# Spin–orbit balance in heavy p-block dimers: the single-term atom

**The annotated result.** Let $a$ be the spin–orbit lowering of each atomic ground level and $m$ that of the molecular minimum, both counted positive. Then

$$D_e = D_e^{\rm scalar} - 2a + m .$$

At first order $a=\zeta$, for a $p^1$ atom of group 13 and for a $p^2$ atom of group 14. A $\sigma\pi$ $^3\Pi$ ($\Omega=0$) state has $m=\zeta/2$, so a group 13 dimer in this state loses $3\zeta/2$. A $\pi^2$ $^3\Sigma^-$ state has $m=0$ at first order and loses $2\zeta$. Its $0^+$ component regains $\sqrt{\Delta^2/4+\zeta^2}-\Delta/2$ by mixing with $^1\Sigma^+$, which lies $\Delta$ above it.

The comments examine one assumption: that each atom stays in a single $LS$ term.

**Comment 1, on the signs.** Write $E_{\rm at}$ and $E_{\rm mol}$ for the scalar energies of the atomic ground term and the molecular minimum. Spin–orbit coupling changes them to $E_{\rm at}-a$ and $E_{\rm mol}-m$. The dissociation energy becomes $2(E_{\rm at}-a)-(E_{\rm mol}-m)$, which is the balance above. Lowering the atoms weakens the bond, and lowering the molecule strengthens it.

**Comment 2, on the operator.** The spin–orbit operator is $\zeta\sum_i \mathbf l_i\cdot\mathbf s_i$, with angular momenta in units of $\hbar$ and $\zeta>0$ an energy. In the molecule, $\mathbf l_i$ acts on each atom about its own nucleus. The $\pi$ orbitals are equal mixtures of atomic $p_{\pm1}$ orbitals with overlap neglected, so they keep the atomic $\zeta$. Both $\zeta$ and $\Delta$ are taken as independent of bond length near the minimum, so the coupling shifts the curve there without moving its minimum.

**Comment 3, on "$a=\zeta$".** One $p$ electron with $j=1/2$ has the energy

$$\frac{\zeta}{2}\left[\frac34-2-\frac34\right]=-\zeta .$$

For $p^2$, take the $^3P$ determinant with $M_L=M_S=1$. Its electrons occupy $p_{+1}$ and $p_0$ with parallel spins, and its spin–orbit energy is $\zeta/2$. Within $^3P$ the operator therefore acts as $(\zeta/2)\,\mathbf L\cdot\mathbf S$. At $J=0$ one has $\mathbf L\cdot\mathbf S=-2$, and the energy is again $-\zeta$.

The two equal answers rest on different premises. A $p^1$ shell has one term, $^2P$, so its result is complete within the shell. A $p^2$ shell has the terms $^3P$, $^1D$ and $^1S$, and two of them contain a level with $J=0$. Here the single-term assumption enters.

**Comment 4, on the molecular regain.** The $\pi^2$ determinants with $\Lambda=0$ and $M_S=0$ are $|\pi_+\alpha\,\pi_-\beta|$ and $|\pi_+\beta\,\pi_-\alpha|$. Their spin–orbit energies are $+\zeta$ and $-\zeta$. Their normalised sum is the $0^+$ component of $^3\Sigma^-$, and their normalised difference is $^1\Sigma^+$. In that basis the Hamiltonian is

$$\begin{pmatrix}0&\zeta\\ \zeta&\Delta\end{pmatrix},\qquad
m=\sqrt{\frac{\Delta^2}{4}+\zeta^2}-\frac{\Delta}{2}.$$

For small $\zeta/\Delta$ this is $m\simeq\zeta^2/\Delta$, a second-order quantity. A balance that contains this $m$ together with $a=\zeta$ lets the molecule mix its terms and forbids the group 14 atoms to do so.

**Comment 5, on the missing atomic matrix element.** The coupling between $^3P_0$ and $^1S_0$ follows from a change of basis. In $jj$ coupling, the two $J=0$ states of $p^2$ have both electrons in $p_{1/2}$ or both in $p_{3/2}$. The one-electron energies are $-\zeta$ and $+\zeta/2$, so the spin–orbit operator has the eigenvalues $-2\zeta$ and $+\zeta$ in this space.

In the $LS$ basis the same operator has the diagonal element $-\zeta$ for $^3P_0$ and zero for $^1S_0$. The trace agrees: $-2\zeta+\zeta=-\zeta$. The determinant is $-2\zeta^2$, and it must equal minus the square of the off-diagonal element $v$. Hence $|v|=\sqrt2\,\zeta$.

Let $D$ be the scalar energy of $^1S$ above $^3P$. With a suitable choice of phase, the atomic Hamiltonian at $J=0$ is

$$\begin{pmatrix}-\zeta&\sqrt2\,\zeta\\ \sqrt2\,\zeta&D\end{pmatrix}.$$

**Comment 6, on the first correction.** The lower root gives $a=\zeta+g$, with

$$g=\sqrt{\frac{(D+\zeta)^2}{4}+2\zeta^2}-\frac{D+\zeta}{2}.$$

This has the form of the molecular regain, with gap $D+\zeta$ in place of $\Delta$ and coupling $\sqrt2\,\zeta$ in place of $\zeta$. Expansion in $\zeta/D$ gives

$$2g=\frac{4\zeta^2}{D}-\frac{4\zeta^3}{D^2}+\dots$$

The first correction to the dissociation energy is therefore $-4\zeta^2/D$. The corrected balance for the $0_g^+$ state is

$$D_e=D_e^{\rm scalar}-2\zeta-2g+\sqrt{\frac{\Delta^2}{4}+\zeta^2}-\frac{\Delta}{2}.$$

**Comment 7, on which side gains more.** At second order the mixing terms of atoms and molecule add up to

$$\zeta^2\left(\frac1\Delta-\frac4D\right).$$

Mixing strengthens the bond at this order if $D>4\Delta$ and weakens it if $D<4\Delta$. The factor 4 has two sources: there are two atoms, and the squared coupling in each is twice that in the molecule.

**Comment 8, on the reach of the expansion.** With $u=\zeta/D$, the square root in $g$ is

$$\frac D2\sqrt{1+2u+9u^2}.$$

The quadratic vanishes at $u=(-1\pm2\sqrt2\,i)/9$, and both points lie at distance $1/3$ from the origin. These are branch points, so the series for $g$ converges for $|u|<1/3$ and diverges for $|u|>1/3$. The closed root remains valid on both sides, because it diagonalises the full $J=0$ space of $p^2$.

The first correction overstates the closed one at every positive $\zeta$. Rationalising the root gives

$$g=\frac{2\zeta^2}{\frac{D+\zeta}{2}+\sqrt{\frac{(D+\zeta)^2}{4}+2\zeta^2}}<\frac{2\zeta^2}{D+\zeta}<\frac{2\zeta^2}{D}.$$

**Comment 9, on the size for a dimer of the Pb₂ kind.** Consider a model dimer with the open shell of the Pb₂ $0_g^+$ state: two $p^2$ atoms and the molecular configuration $\sigma_g^2\pi_u^2$. Its assumed parameters are $\zeta=$ 0.9 eV, $D=$ 1.7 eV and $\Delta=$ 0.8 eV. The energies below belong to this model and are not measured properties of Pb₂.

| Contribution to $D_e$ | Energy / eV |
|---|---:|
| Atoms, first order: $-2\zeta$ | −1.80 |
| Atoms, term mixing: $-2g$ | −1.04 |
| Molecule, term mixing: $+m$ | 0.585 |
| Sum | −2.25 |

Dropping the single-term assumption lowers $D_e$ by 1.04 eV. This is 0.577 times the first-order atomic loss, and it exceeds the whole molecular regain. With single-term atoms, the calculated spin–orbit loss would be 1.22 eV instead of 2.25 eV.

The leading formula $4\zeta^2/D$ gives 1.91 eV for the correction. Here $\zeta/D=$ 0.529, which lies beyond the convergence limit of Comment 8, so adding higher powers does not cure the discrepancy. The closed root is needed.

**Comment 10, on how the correction grows.** Keep $D$ as above and let $\zeta$ take two smaller assumed values as well.

| $\zeta$ / eV | $\zeta/D$ | $4\zeta^2/D$ / eV | $2g$ / eV |
|---:|---:|---:|---:|
| 0.1 | 0.0588 | 0.0235 | 0.0221 |
| 0.3 | 0.176 | 0.212 | 0.173 |
| 0.9 | 0.529 | 1.91 | 1.04 |

The first two rows lie inside the circle of convergence and the last lies outside it.

**Comment 11, on the dependence on $D$.** The derivative of the lower atomic root with respect to $D$ is the weight of $^1S_0$ in the ground level:

$$w=\frac12-\frac{D+\zeta}{2\sqrt{(D+\zeta)^2+8\zeta^2}}.$$

In the model $w=$ 0.143. Because two atoms contribute, $\partial D_e/\partial D=2w$ at fixed $D_e^{\rm scalar}$, $\zeta$ and $\Delta$. Raising $D$ by 0.1 eV therefore raises $D_e$ by 0.0279 eV, evaluated with the closed root. A larger term separation suppresses the atomic mixing and returns part of the lost binding.

**Comment 12, on the opposite limit.** Let $\zeta$ grow well beyond $D$ and $\Delta$ while the molecule stays within $\pi_u^2$. Then $a\to2\zeta-D/3$ and $m\to\zeta-\Delta/2$. The loss tends to

$$2a-m\to3\zeta-\frac{2D}{3}+\frac{\Delta}{2}.$$

With single-term atoms the same limit would give $\zeta+\Delta/2$. The assumption thus changes the coefficient of $\zeta$ from 3 to 1.

The spin–orbit loss $D_e^{\rm scalar}-D_e$ is plotted against $\zeta$ for the model dimer, with $D=$ 1.7 eV and $\Delta=$ 0.8 eV held fixed. Mixing in the molecule alone puts the loss below the first-order line $2\zeta$, whereas mixing in both atoms and molecule puts it above that line. The gap between the two treatments widens as $\zeta$ grows.

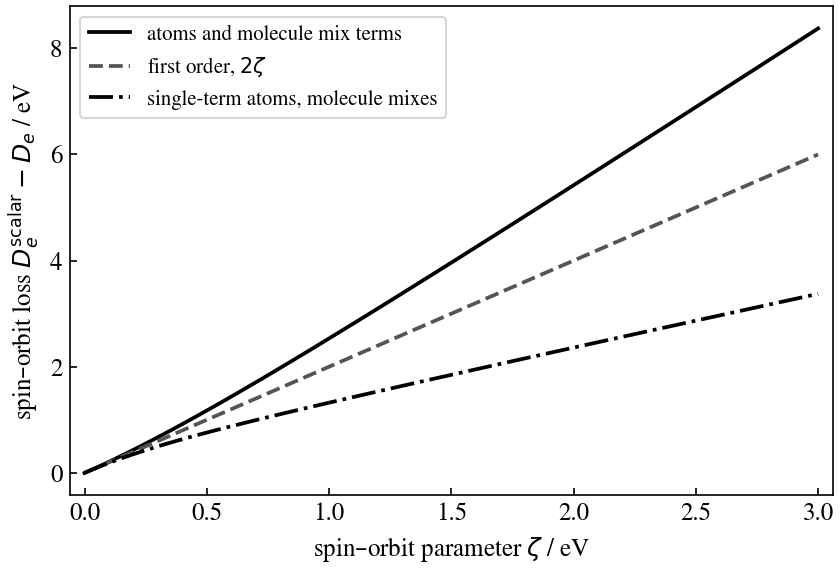

**Comment 13, on what the molecular premise does to the sum.** The molecular matrix contains two scalar eigenstates. Suppose that further scalar eigenstates of $0_g^+$ symmetry are added above the ground state, with the original $2\times2$ block unchanged. By the variational principle the lowest root cannot rise, so $m$ cannot fall. At fixed atomic energies, the model loss of 2.25 eV is therefore an upper bound with respect to such additions. Spin–orbit mixing of $\sigma$ and $\pi$ orbitals enters through states of this type. The atomic correction $-2g$ contains no molecular quantity and keeps its value.